**Student:** A p-i-n tunnel FET has two tunnel junctions and one gate. Over what range of channel potential are both junctions blocked?

**Lecturer:** Let us fix the device and the signs first. The source on the left is degenerate p-type, the channel is undoped, and the drain on the right is degenerate n-type. Energies are electron energies, counted upward from the source Fermi level. The drain carries a voltage $V_{DS}>0$ relative to the source, and $q>0$ is the elementary charge, so the two Fermi levels are

$$E_{F,S}=0,\qquad E_{F,D}=-qV_{DS}.$$

Channel and drain are the same material with gap $E_g$. The source may be a different material.

**Student:** And the degeneracy energies?

**Lecturer:** In the source the Fermi level lies $\xi_p\ge 0$ below the valence-band edge. In the drain it lies $\xi_n\ge 0$ above the conduction-band edge. Hence

$$E_{v,S}=\xi_p,\qquad E_{c,D}=-qV_{DS}-\xi_n .$$

The middle part of the channel, its body, has flat bands with edges $E_c$ and $E_v=E_c-E_g$. I describe its potential by the midgap energy relative to the source Fermi level:

$$\psi=-\frac{1}{q}\,\frac{E_c+E_v}{2},\qquad E_c=\frac{E_g}{2}-q\psi,\qquad E_v=-\frac{E_g}{2}-q\psi .$$

A more positive $\psi$ lowers both channel edges.

**Student:** What exactly does "blocked" mean? A small current and no current are different things.

**Lecturer:** I call a junction blocked when no interval of energy contains valence states on one side and conduction states on the other. The premises are these:

1. Tunnelling is elastic, and there are no states inside the gaps.
2. Band edges vary monotonically between the flat regions, apart from the step at the source interface.
3. The channel is long enough that tunnelling through its whole body is left out.
4. Transport is ballistic, so the band-to-band tunnelling current through junction $j$ is

$$I_j=\frac{2q}{h}\int T_j(E)\,\bigl[f_S(E)-f_D(E)\bigr]\,dE ,$$

where $T_j$ is the transmission between valence states on one side and conduction states on the other, summed over transverse modes, and $f_S$, $f_D$ are the Fermi functions of the two contacts.

If junction $j$ is blocked, $T_j(E)=0$ apart from at most a single energy where two edges touch. A single energy adds nothing to the integral, so $I_j=0$ at any temperature.

**Student:** Couldn't transverse motion supply the missing energy?

**Lecturer:** The edges bound the total energy, transverse part included. A valence state has $E\le E_v$ and a conduction state has $E\ge E_c$, whatever its transverse momentum. Transverse motion therefore cannot create an overlap that the edges forbid.

## The two edges of the window

**Student:** Then start with the source junction.

**Lecturer:** Source valence states fill the energies $E\le \xi_p$. Conduction states of the channel body fill $E\ge E_c$. The two sets share an interval when $E_c<\xi_p$, so the source junction is blocked against this process when

$$E_c\ge \xi_p .\tag{1}$$

At the drain, valence states of the channel body have $E\le E_c-E_g$, and drain conduction states have $E\ge -qV_{DS}-\xi_n$. They share no interval when $E_c-E_g\le -qV_{DS}-\xi_n$, that is,

$$E_c\le E_g-qV_{DS}-\xi_n .\tag{2}$$

**Student:** You tested one pairing per junction. What about channel valence states facing the source conduction band, or drain valence states facing the channel conduction band?

**Lecturer:** Conditions (1) and (2) exclude both. From (2), $E_v\le E_{c,D}<0\le E_{v,S}<E_{c,S}$, so the channel valence band lies below the source conduction band. From (1), $E_c\ge 0>E_{c,D}>E_{v,D}$, so the drain valence band lies below the channel conduction band. Conditions (1) and (2) are thus sufficient together, and each is necessary because its violation opens the pairing it came from.

Both junctions are blocked for

$$\xi_p\;\le\;E_c\;\le\;E_g-qV_{DS}-\xi_n ,$$

and the width of this range is

$$\boxed{W=E_g-qV_{DS}-\xi_p-\xi_n}\tag{3}$$

The range exists when $W\ge 0$, which requires

$$V_{DS}\le V_{\max}=\frac{E_g-\xi_p-\xi_n}{q}.$$

**Student:** And if I exceed $V_{\max}$?

**Lecturer:** Then the limits change order. For $E_g-qV_{DS}-\xi_n<E_c<\xi_p$ both (1) and (2) fail, so both junctions are open together. Outside that interval one of the two conditions still fails. No channel potential blocks both junctions.

## Where the window sits

**Student:** I would have guessed a window centred at $\psi=0$, with midgap at the source Fermi level. Why should the drain voltage move it?

**Lecturer:** Insert $E_c=E_g/2-q\psi$ into the two limits. Condition (1) becomes an upper limit on $\psi$, and condition (2) a lower one:

$$\psi\le\psi_S=\frac{E_g/2-\xi_p}{q},\qquad
\psi\ge\psi_D=V_{DS}+\frac{\xi_n-E_g/2}{q}.$$

Their difference is $\psi_S-\psi_D=W/q$, in agreement with (3). Their mean is

$$\boxed{\psi_0=\frac{\psi_S+\psi_D}{2}=\frac{V_{DS}}{2}+\frac{\xi_n-\xi_p}{2q}}\tag{4}$$

For equal degeneracy energies, $\xi_n=\xi_p$, the centre is at $V_{DS}/2$. The source edge $\psi_S$ does not contain $V_{DS}$, while the drain edge $\psi_D$ rises one-for-one with it. The centre therefore moves by half the change in drain voltage, and the window shrinks from the drain side.

## Why the degeneracy energies are subtracted

**Student:** Here is my objection. At low temperature the source valence states between the Fermi level and the band edge are empty. How can empty states open a junction?

**Lecturer:** They open it in the sense of available states, and temperature decides whether current follows. The occupations are

$$f_S=\frac{1}{1+e^{E/k_BT}},\qquad f_D=\frac{1}{1+e^{(E+qV_{DS})/k_BT}} .$$

As $T\to0$, $f_S-f_D$ tends to 1 for $-qV_{DS}<E<0$ and to 0 outside that interval. An overlap at the source junction covers $E_c<E<\xi_p$. It contains energies with unequal occupations when $E_c<0$, rather than when $E_c<\xi_p$. An overlap at the drain junction covers $-qV_{DS}-\xi_n<E<E_v$, and it contains such energies when $E_v>-qV_{DS}$. For $qV_{DS}\le E_g$ the zero-temperature band-to-band current thus vanishes throughout

$$0\le E_c\le E_g-qV_{DS},\qquad W_0=E_g-qV_{DS}. \tag{5}$$

**Student:** So $W_0$ is wider than $W$ by $\xi_p+\xi_n$. Which one should I use?

**Lecturer:** It depends on the statement you want. At any $T>0$ we have $f_S>f_D$ at every energy, because the Fermi function falls strictly with energy and the drain Fermi level is lower. In the strips between the two windows one junction is open, so a band-to-band current can flow at any $T>0$. Inside the window (3) the states for band-to-band tunnelling are missing, so this current vanishes at any temperature. Equation (3) answers your opening question.

## What a staggered source changes

**Student:** Now replace the source by another material, with its valence edge above that of the channel. Should I then put a smaller gap into (3)?

**Lecturer:** Let us define the offset first. Immediately on either side of the source interface, let the source valence edge lie $\Delta E_v>0$ above the channel valence edge. The energy from the source valence edge up to the channel conduction edge, both taken at the interface, is

$$E_{\mathrm{eff}}=E_c(0^+)-E_v(0^-)=E_g-\Delta E_v . \tag{6}$$

The alignment is staggered when $0<E_{\mathrm{eff}}<E_g$ and the source gap exceeds $E_{\mathrm{eff}}$. The last condition puts the source conduction edge above that of the channel.

To see whether $E_{\mathrm{eff}}$ enters the window, let the source be flat up to the interface, and let $\varphi$ be the electrostatic potential of the channel body relative to the source. Then

$$E_c=\xi_p+E_{\mathrm{eff}}-q\varphi .$$

Condition (1) gives $q\varphi\le E_{\mathrm{eff}}$. Condition (2) gives

$$q\varphi\ge qV_{DS}+\xi_n+\xi_p-\Delta E_v .$$

Subtracting these limits,

$$E_{\mathrm{eff}}+\Delta E_v-qV_{DS}-\xi_p-\xi_n=E_g-qV_{DS}-\xi_p-\xi_n=W .$$

The offset shifts both limits of $q\varphi$ down by $\Delta E_v$ and cancels from the width. The gap in (3) remains the channel gap.

**Student:** Then where does the smaller energy matter?

**Lecturer:** In the on-state barrier at the source.

**Student:** But in the on-state the channel conduction edge lies below the source valence edge. Isn't $E_c-E_{v,S}$ negative then?

**Lecturer:** It is negative if you use the edge in the channel body. Equation (6) uses the edge at the interface, where the band offset fixes the difference. Take a uniform field of magnitude $F$ on the channel side, extending at least over the forbidden stretch. With $x$ measured from the interface into the channel,

$$E_c(x)=E_{v,S}+E_{\mathrm{eff}}-qFx .$$

An electron at the source valence edge has $E=E_{v,S}$. It meets a barrier of height $E_{\mathrm{eff}}$ that falls to zero after the length $L=E_{\mathrm{eff}}/(qF)$.

For the transmission I use the WKB exponential with unit prefactor, zero transverse momentum, and the decay constant of a parabolic conduction band of mass $m$:

$$\kappa(x)=\frac{\sqrt{2m\,[E_c(x)-E]}}{\hbar}.$$

For a barrier of initial height $B$, put $u=B-qFx$, so that $dx=-du/(qF)$:

$$G(B)=2\int_0^{B/(qF)}\kappa\,dx
=\frac{2\sqrt{2m}}{\hbar qF}\int_0^{B}u^{1/2}\,du
=\frac{4\sqrt{2m}\,B^{3/2}}{3\hbar qF},\qquad T=e^{-G(B)} . \tag{7}$$

A homojunction has $\Delta E_v=0$ and therefore $B=E_g$. For the staggered source, $B=E_{\mathrm{eff}}$. At the same $F$ and $m$, the transmission at the valence edge rises by the factor

$$\frac{T_{\mathrm{stag}}}{T_{\mathrm{homo}}}=\exp\bigl[G(E_g)-G(E_{\mathrm{eff}})\bigr].$$

**Student:** You chose an electron at the band edge. What about one at the source Fermi level, which lies lower by $\xi_p$?

**Lecturer:** Let the electron lie $\varepsilon\ge0$ below the source valence edge. If $\varepsilon\le\Delta E_v$, it enters the channel gap right at the interface, and the barrier height there is $E_{\mathrm{eff}}+\varepsilon$. If $\varepsilon>\Delta E_v$, it first travels in the channel valence band. It enters the gap where $E_v(x)=E$, and there the height is $E_g$. Both cases are contained in

$$B(\varepsilon)=\min(E_{\mathrm{eff}}+\varepsilon,\;E_g). \tag{8}$$

For a homojunction this is $E_g$ at every $\varepsilon$. Replacing $E_g$ by $E_{\mathrm{eff}}$ thus describes the valence edge, $\varepsilon=0$, and the gain from the stagger decreases with depth until it disappears at $\varepsilon=\Delta E_v$.

## A GaAsSb/InGaAs model junction

**Student:** Put numbers in, for a p-type GaAsSb source with an InGaAs channel and drain.

**Lecturer:** The material parameters here are assumed values of a model junction, so the results belong to that model:

| Quantity | Assumed value |
|---|---|
| Channel and drain gap $E_g$ | 0.75 eV |
| Source gap | 0.8 eV |
| Valence offset $\Delta E_v$ | 0.25 eV |
| Source degeneracy $\xi_p$ | 0.05 eV |
| Drain degeneracy $\xi_n$ | 0.1 eV |
| On-state field $F$ | 0.05 V/nm |
| Tunnelling mass $m/m_e$ | 0.04 |

The drain voltage is 0.3 V. Equation (3) gives a window of width $W=$ 0.300 eV. In terms of $\psi$ it runs from $\psi_D=$ 0.0250 V to $\psi_S=$ 0.325 V.

**Student:** Half the drain voltage is 0.150 V. Is that the centre?

**Lecturer:** The degeneracy energies differ here, so (4) puts the centre at 0.175 V. The zero-temperature window (5) has width 0.450 eV. The off-window closes at $V_{\max}=$ 0.600 V. At 0.7 V, beyond that limit, both junctions are open together over a range of 0.100 eV in $E_c$.

The channel potential $\psi$ at the two edges and at their mean is plotted against the drain voltage, with $E_g=$ 0.75 eV, $\xi_p=$ 0.05 eV and $\xi_n=$ 0.1 eV held fixed. To the left of $V_{\max}$, both junctions are blocked between the level source edge and the rising drain edge, and the window closes where the two lines cross. To the right of the crossing the edges have changed order, and between them both junctions are open.

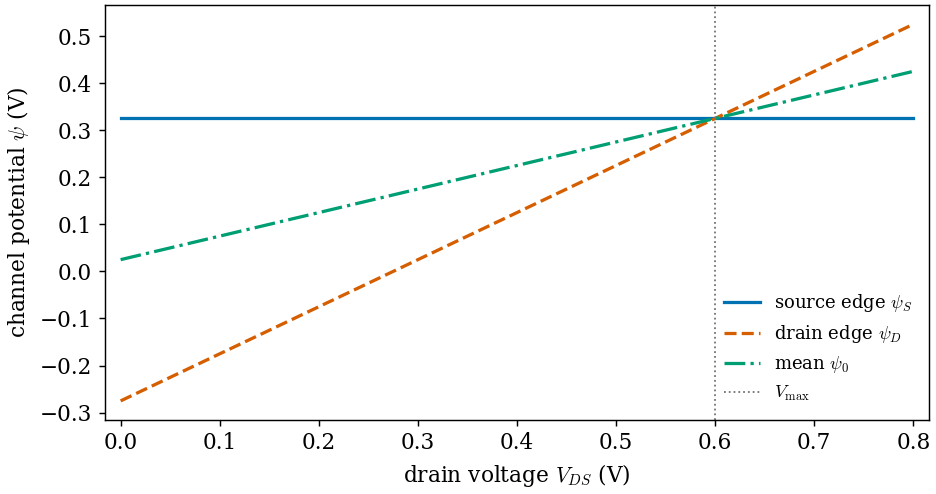

**Student:** And the stagger?

**Lecturer:** Equation (6) gives $E_{\mathrm{eff}}=$ 0.500 eV, which is below the source gap, so the alignment is staggered. For the on-state, take the channel conduction edge in the body below the source Fermi level. The comparison homojunction has the same channel gap, mass and field:

| Electron energy in the source | Junction | Barrier $B$ (eV) | Exponent $G$ |
|---|---|---|---|
| Valence edge | homojunction | 0.75 | 17.7 |
| Valence edge | staggered | 0.500 | 9.66 |
| Fermi level | homojunction | 0.75 | 17.7 |
| Fermi level | staggered | 0.550 | 11.1 |

At the valence edge the tunnelling length falls from 15.0 nm to 10.0 nm, and the transmission rises by a factor of 3300. At the source Fermi level the factor is 740, smaller because the barrier there is higher by $\xi_p$.

**Student:** So the stagger raises the on-state transmission, while the width of the off-window stays at 0.300 eV?

**Lecturer:** Yes, for fixed channel gap, drain voltage and degeneracy energies. The width follows from the channel's own gap, and the source barrier follows from the band alignment at the interface.